A grounded metal trough keeps out an external field: the deeper and narrower it is, the less field reaches its floor. A junction-barrier Schottky diode under reverse bias uses the same trick, with p-type semiconductor walls shielding a metal contact. But a p-type wall and a metal that share a Fermi level need not share an electrostatic potential. How far below the metal do the walls of diode B sit? The field on the contact gives it away.

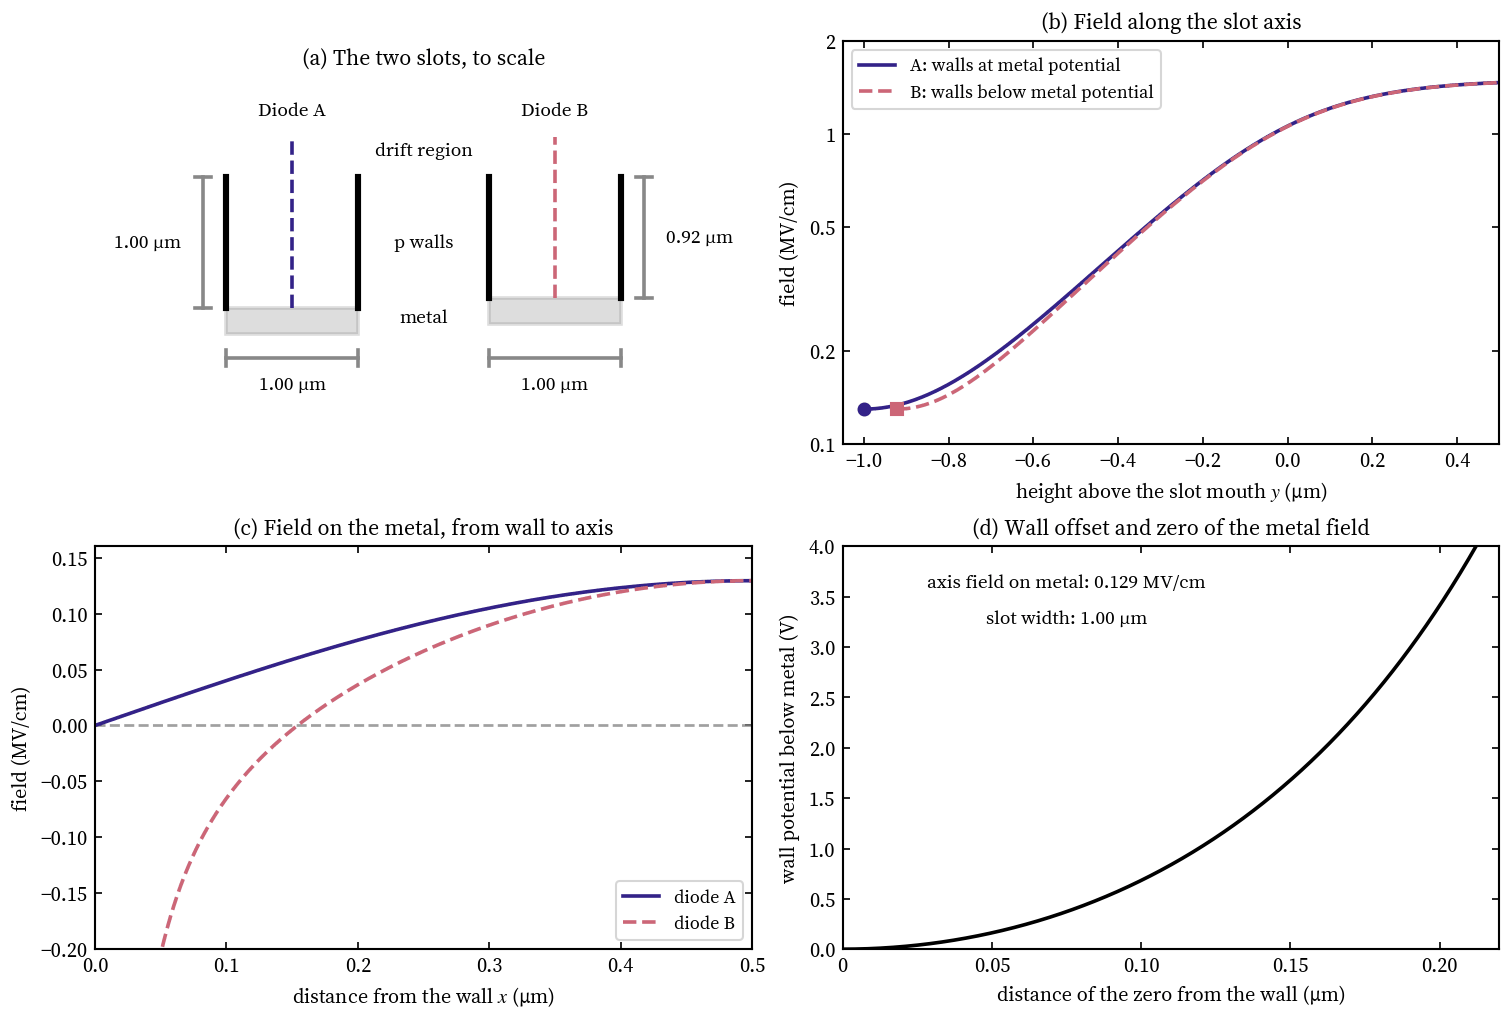

Diode A is the familiar trough, with walls and floor at one potential. Both diodes are calculated from Laplace's equation with thin, perfectly conducting walls and no space charge. A positive field means that the potential rises away from the metal.

**What carries over.** The drift field still dies away into the slot, roughly as $e^{-\pi d/w}$ for depth $d$ and width $w$. On the axis, the two markers in panel (b) even sit at the same height, so a field probe at the centre of the contact could not tell the diodes apart.

**What changes.** Follow the curves in panel (c) towards the wall. In the trough, the field fades to zero at the corner, where two surfaces of equal potential meet. In B it passes through zero earlier and plunges. Close to the corner, field lines run from metal to wall along quarter circles of length $\pi x/2$. The same voltage $\Delta V$ drops over an ever shorter path, so its field grows as $1/x$.

Across the whole contact, the drift field contributes nearly $(F+D)\sin(\pi x/w)$ and the offset $-D/\sin(\pi x/w)$. Here $F$ is the total field on the axis and $D=2\Delta V/w$ is the offset's share there. They cancel at a distance $x_0$ from the wall, where

$$\Delta V=\frac{wF}{2}\tan^2\frac{\pi x_0}{w}.$$

Panel (d) draws this relation for the present $w$ and $F$. Find where the dashed curve in (c) crosses the grey line, take that distance to the horizontal axis of (d), and go up to the black curve. You should arrive at about 1.8 V.

**A check from the geometry.** This voltage implies

$$D=\frac{2\times1.8\ \text{V}}{1.00\ \text{µm}}=3.6\ \text{V/µm}=0.036\ \text{MV/cm}.$$

To show the same axis field as A, diode B must therefore let in $0.129+0.036=0.165$ MV/cm of drift field, 1.28 times as much. Panel (a) shows how it does so: its slot is 0.08 µm shallower, which should raise the drift field by $e^{0.08\pi}\approx1.29$. The missing depth and the position of the zero point to the same hidden voltage.